# Pressure-limited service life of a uniformly fouling exhaust pipe

## Statement

A straight exhaust pipe of length $L$ and clean inner radius $r_0$ carries a fixed laminar gas throughput $Q$ to a pump. A deposit narrows the pipe evenly along its length, and its bulk volume grows at the constant rate $\dot V$. The outlet pressure $p_2$ is constant. Time $t$ runs from the clean state. Then the open radius $r$ obeys

$$r^2=r_0^2\left(1-\frac{t}{t_c}\right),\qquad t_c=\frac{\pi r_0^2L}{\dot V},$$

and the inlet pressure $p_1$ obeys

$$p_1^2(t)=p_2^2+\frac{p_{10}^2-p_2^2}{(1-t/t_c)^2},$$

where $p_{10}$ is the inlet pressure of the clean pipe,

$$p_{10}^2=p_2^2+\frac{16\,\eta LQ}{\pi r_0^4},$$

and $\eta$ is the gas viscosity. An alarm set at $p_{\max}>p_{10}$ is reached at the service life

$$\boxed{\,t_s=t_c\left[1-\sqrt{\frac{p_{10}^2-p_2^2}{p_{\max}^2-p_2^2}}\;\right]\,}$$

The time $t_c$ is the time at which the deposit would fill the bore if it kept growing at the same rate. The alarm comes earlier, since the square root is positive for $p_{10}>p_2$.

## Conventions and premises

All pressures are absolute. The coordinate $z$ runs along the pipe from the inlet, $z=0$, to the outlet, $z=L$. The throughput is the product of pressure and volume flow at the gas temperature $T$, in units of Pa m³/s.

1. The gas is ideal and has the uniform, constant temperature $T$. Its viscosity $\eta$ is constant.
2. The flow is laminar and fully developed, with no slip at the wall. Pressure is uniform over each cross-section. Inertia and axial viscous stresses are left out of the force balance.
3. The radius changes so slowly that the flow is steady at each instant.
4. The throughput $Q$ is the same at all times and cross-sections. The share of the depositing vapour in $Q$ is set to zero.
5. The outlet pressure $p_2$ is constant. A pump of constant volume speed $S$ at the outlet meets this premise, because $p_2=Q/S$ and $Q$ is fixed.
6. The open bore stays circular and has the same radius over the whole length. The volume rate $\dot V$ counts the deposit with its pores and is constant.

## Proof

### Step 1: volume flow through one cross-section

Let $g=-dp/dz$ be the local pressure gradient, counted positive for flow toward the outlet. Take a coaxial gas cylinder of radius $s<r$ and length $dz$. The pressure difference pushes it forward with the force $\pi s^2g\,dz$. Viscous stress on its side holds it back with the force $-\eta\,(du/ds)\,2\pi s\,dz$, where $u(s)$ is the axial velocity. Without inertia the two are equal, so

$$\frac{du}{ds}=-\frac{g\,s}{2\eta}.$$

Integration with $u(r)=0$ at the wall gives

$$u(s)=\frac{g}{4\eta}\left(r^2-s^2\right).$$

The volume flow is the integral of this velocity over the open area:

$$q=\int_0^r 2\pi s\,u(s)\,ds=\frac{\pi g}{2\eta}\left(\frac{r^4}{2}-\frac{r^4}{4}\right)=\frac{\pi r^4}{8\eta}\,g .$$

### Step 2: pressure drop of the expanding gas

The gas expands on its way to the outlet, so $q$ changes with $z$. The number of molecules passing per unit time is $pq/(k_BT)$ by the ideal gas law. In steady flow this number is the same at every $z$. With uniform $T$, the product $Q=pq$ is therefore the same at every $z$ too. Inserting $q$ from Step 1,

$$Q=-\frac{\pi r^4}{8\eta}\,p\,\frac{dp}{dz}=-\frac{\pi r^4}{16\eta}\,\frac{d(p^2)}{dz}.$$

Since $r$ does not depend on $z$, integration from inlet to outlet gives

$$QL=\frac{\pi r^4}{16\eta}\left(p_1^2-p_2^2\right),$$

or, solved for the pressures,

$$p_1^2-p_2^2=\frac{16\,\eta LQ}{\pi r^4}.$$

The right-hand side contains the radius as $r^{-4}$. All its other factors are constant in time by the premises. For the clean pipe, $r=r_0$ and $p_1=p_{10}$, which gives the stated expression for $p_{10}$.

### Step 3: radius as a function of time

The deposit occupies the space between the clean wall and the open bore. Its volume is

$$\pi\left(r_0^2-r^2\right)L=\dot V\,t,$$

because growth starts at zero volume and has the constant rate $\dot V$. Division by $\pi r_0^2L$ gives

$$1-\frac{r^2}{r_0^2}=\frac{\dot V\,t}{\pi r_0^2L}=\frac{t}{t_c}.$$

This is the stated law for $r^2$. The open area falls linearly in time, whereas the deposit thickness $r_0-r$ does not grow linearly: the same volume makes a thicker layer on a narrower bore.

### Step 4: inlet pressure as a function of time

Divide the pressure relation of Step 2 at time $t$ by the same relation for the clean pipe. The constants $\eta$, $L$ and $Q$ cancel:

$$\frac{p_1^2-p_2^2}{p_{10}^2-p_2^2}=\left(\frac{r_0^2}{r^2}\right)^2=\frac{1}{(1-t/t_c)^2}.$$

Solving for $p_1^2$ gives the stated pressure history.

### Step 5: time of the alarm

For $0\le t<t_c$ the factor $1-t/t_c$ is positive and falls with time. The inlet pressure therefore rises steadily from $p_{10}$ and grows without bound as $t\to t_c$. Each alarm value $p_{\max}>p_{10}$ is thus reached at one time $t_s$ between $0$ and $t_c$. Setting $p_1=p_{\max}$ gives

$$\left(1-\frac{t_s}{t_c}\right)^2=\frac{p_{10}^2-p_2^2}{p_{\max}^2-p_2^2}.$$

The positive root applies because $t_s<t_c$. Solving for $t_s$ gives the boxed result. $\blacksquare$

## Consequences

**Radius at the alarm.** Step 2 with $p_1=p_{\max}$ gives the open radius $r_a$ at the alarm:

$$r_a^2=\sqrt{\frac{16\,\eta LQ}{\pi\,(p_{\max}^2-p_2^2)}}.$$

It does not contain $r_0$. With Step 3, the service life can be written as

$$t_s=\frac{\pi L}{\dot V}\left(r_0^2-r_a^2\right).$$

At fixed $L$, $\dot V$, $Q$, $\eta$, $p_2$ and $p_{\max}$, a wider pipe gains service life in proportion to its added clean cross-section.

**Pressure rises faster toward the alarm.** Write $x=1-t/t_c$. Differentiating the pressure history gives

$$\frac{dp_1}{dt}=\frac{p_{10}^2-p_2^2}{t_c\,x^2\sqrt{p_2^2x^2+p_{10}^2-p_2^2}}.$$

The denominator falls as $x$ falls, so the slope grows with time. At half the service life, less than half of the pressure rise from $p_{10}$ to $p_{\max}$ has therefore occurred.

**Service life from one reading.** Let the inlet pressure be $p_m>p_{10}$ at a time $t_m>0$. Step 4 gives

$$t_c=\frac{t_m}{1-\sqrt{(p_{10}^2-p_2^2)/(p_m^2-p_2^2)}}.$$

Inserting this in the boxed result gives

$$t_s=t_m\,\frac{1-\sqrt{(p_{10}^2-p_2^2)/(p_{\max}^2-p_2^2)}}{1-\sqrt{(p_{10}^2-p_2^2)/(p_m^2-p_2^2)}}.$$

This form needs three pressures besides $p_{\max}$ and one time. It needs neither the deposition rate nor the pipe dimensions nor the viscosity.

## Numerical illustration: AlCl₃ in a metal-etch line

A model line connects the exhaust of a turbopump on a metal etcher to a dry pump. AlCl₃ deposits evenly on its wall. A gauge at the upstream end raises the pump pressure alarm.

The pipe has $L=$ 10 m and $r_0=$ 20 mm. The throughput is $Q=$ 1.8 Pa m³/s at $T=$ 300 K, and the dry pump has the constant speed $S=$ 0.03 m³/s. The alarm is set at $p_{\max}=$ 300 Pa. The gas viscosity is an assumed 2 × 10⁻⁵ Pa s. The deposit volume grows by an assumed 50 cm³ per day. Because growth is given as bulk volume, the density of AlCl₃ is not needed.

**Pressures.** The outlet pressure is $p_2=Q/S=$ 60 Pa. The clean pipe has

$$p_{10}^2-p_2^2=\frac{16\,\eta LQ}{\pi r_0^4},$$

which equals 1.15 × 10⁴ Pa². Hence $p_{10}=$ 123 Pa, below the alarm value. At the alarm, $p_{\max}^2-p_2^2$ equals 86400 Pa².

**Times.** The filling time is $t_c=\pi r_0^2L/\dot V=$ 251 days. The square root in the boxed result is 0.364. The service life is therefore

$$t_s=t_c\,(1-x_a),\qquad x_a=\sqrt{\frac{p_{10}^2-p_2^2}{p_{\max}^2-p_2^2}},$$

or **160 days**. The open radius is then $r_a=r_0\sqrt{x_a}=$ 12.1 mm, and the deposit is 7.93 mm thick.

The plot below shows the inlet pressure of this line against time, with the throughput held at 1.8 Pa m³/s, the outlet pressure at 60 Pa and the deposit growth at 50 cm³ per day. The curve starts with a gentle slope, steepens steadily and crosses the alarm value at the service life $t_s$.

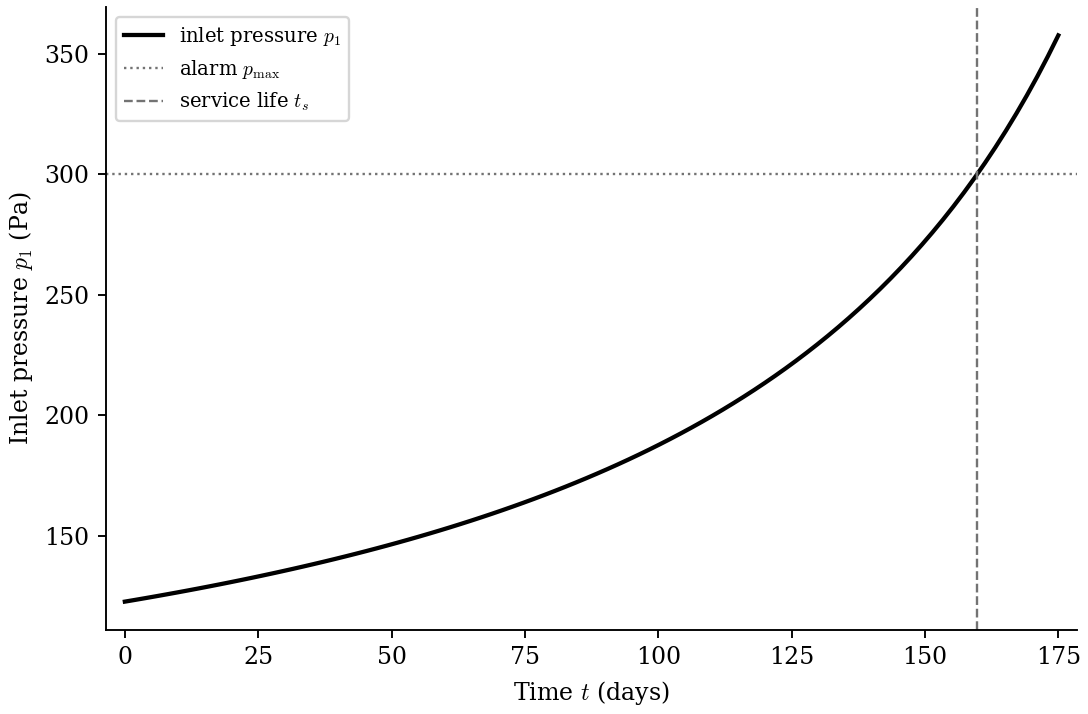

The laws for $r$ and $p_1$ give the following course:

| Share of service life | Time (days) | Open radius (mm) | Inlet pressure (Pa) |
|---|---|---|---|
| 0 | 0 | 20 | 123 |
| 1/4 | 39.9 | 18.3 | 141 |
| 1/2 | 79.9 | 16.5 | 168 |
| 3/4 | 120 | 14.5 | 213 |
| 1 | 160 | 12.1 | 300 |

### Check of the flow premises at the alarm

The checks use an assumed mean molecular mass $m=$ 50 amu.

**Laminar flow.** The mass flow is $mQ/(k_BT)$. The Reynolds number, formed with the open diameter and the mean velocity, is

$$\mathrm{Re}=\frac{2mQ}{\pi r\eta k_BT}.$$

It grows as $r$ shrinks, so its largest value up to the alarm is the one at $r_a$. That value is 95.2, below an assumed laminar limit of 2000.

**Inertia.** Keep the parabolic profile and restore the momentum flux. Let $\bar u$ be the mean velocity and $G=mQ/(\pi r^2k_BT)$ the mass flow per area, which is constant along the pipe. The parabolic profile carries $4/3$ times the momentum flux $G\bar u$ of a flat one, so

$$-\frac{dp}{dz}=\frac{8\eta\bar u}{r^2}+\frac43\,G\,\frac{d\bar u}{dz},\qquad \bar u=\frac{Gk_BT}{mp}.$$

Multiplication by $2p$ and integration along the pipe give

$$p_1^2-p_2^2=\frac{16\,\eta LQ}{\pi r^4}\,(1+\delta_i),\qquad \delta_i=\frac{mQ\,\ln(p_1/p_2)}{6\pi\eta Lk_BT}.$$

At the alarm, $\delta_i=$ 0.0154.

**Slip.** Let the gas at the wall move with $u(r)=-\zeta\,du/ds$, taken at $s=r$, with the model slip length $\zeta=c/p$ and $c=\eta\sqrt{\pi k_BT/(2m)}$. This adds $g\zeta r/(2\eta)$ to the velocity and multiplies the volume flow by $1+4\zeta/r$. Integration along the pipe, as in Step 2, gives

$$QL=\frac{\pi r^4}{16\eta}\left(p_1^2-p_2^2\right)(1+\delta_s),\qquad \delta_s=\frac{8c}{r\,(p_1+p_2)}.$$

At the alarm, $\delta_s=$ 0.0103.

**Effect on the service life.** At fixed alarm pressure, inertia multiplies the required $r_a^4$ by $1+\delta_i$, and slip divides it by $1+\delta_s$. To first order, $r_a^2$ changes by the fraction $\delta_i/2$ or $-\delta_s/2$. Since $t_s=t_c(1-r_a^2/r_0^2)$, inertia shortens the service life by $t_cx_a\delta_i/2=$ 0.705 days, and slip lengthens it by $t_cx_a\delta_s/2=$ 0.472 days. Each shift is less than one hundredth of $t_s$ in this model line.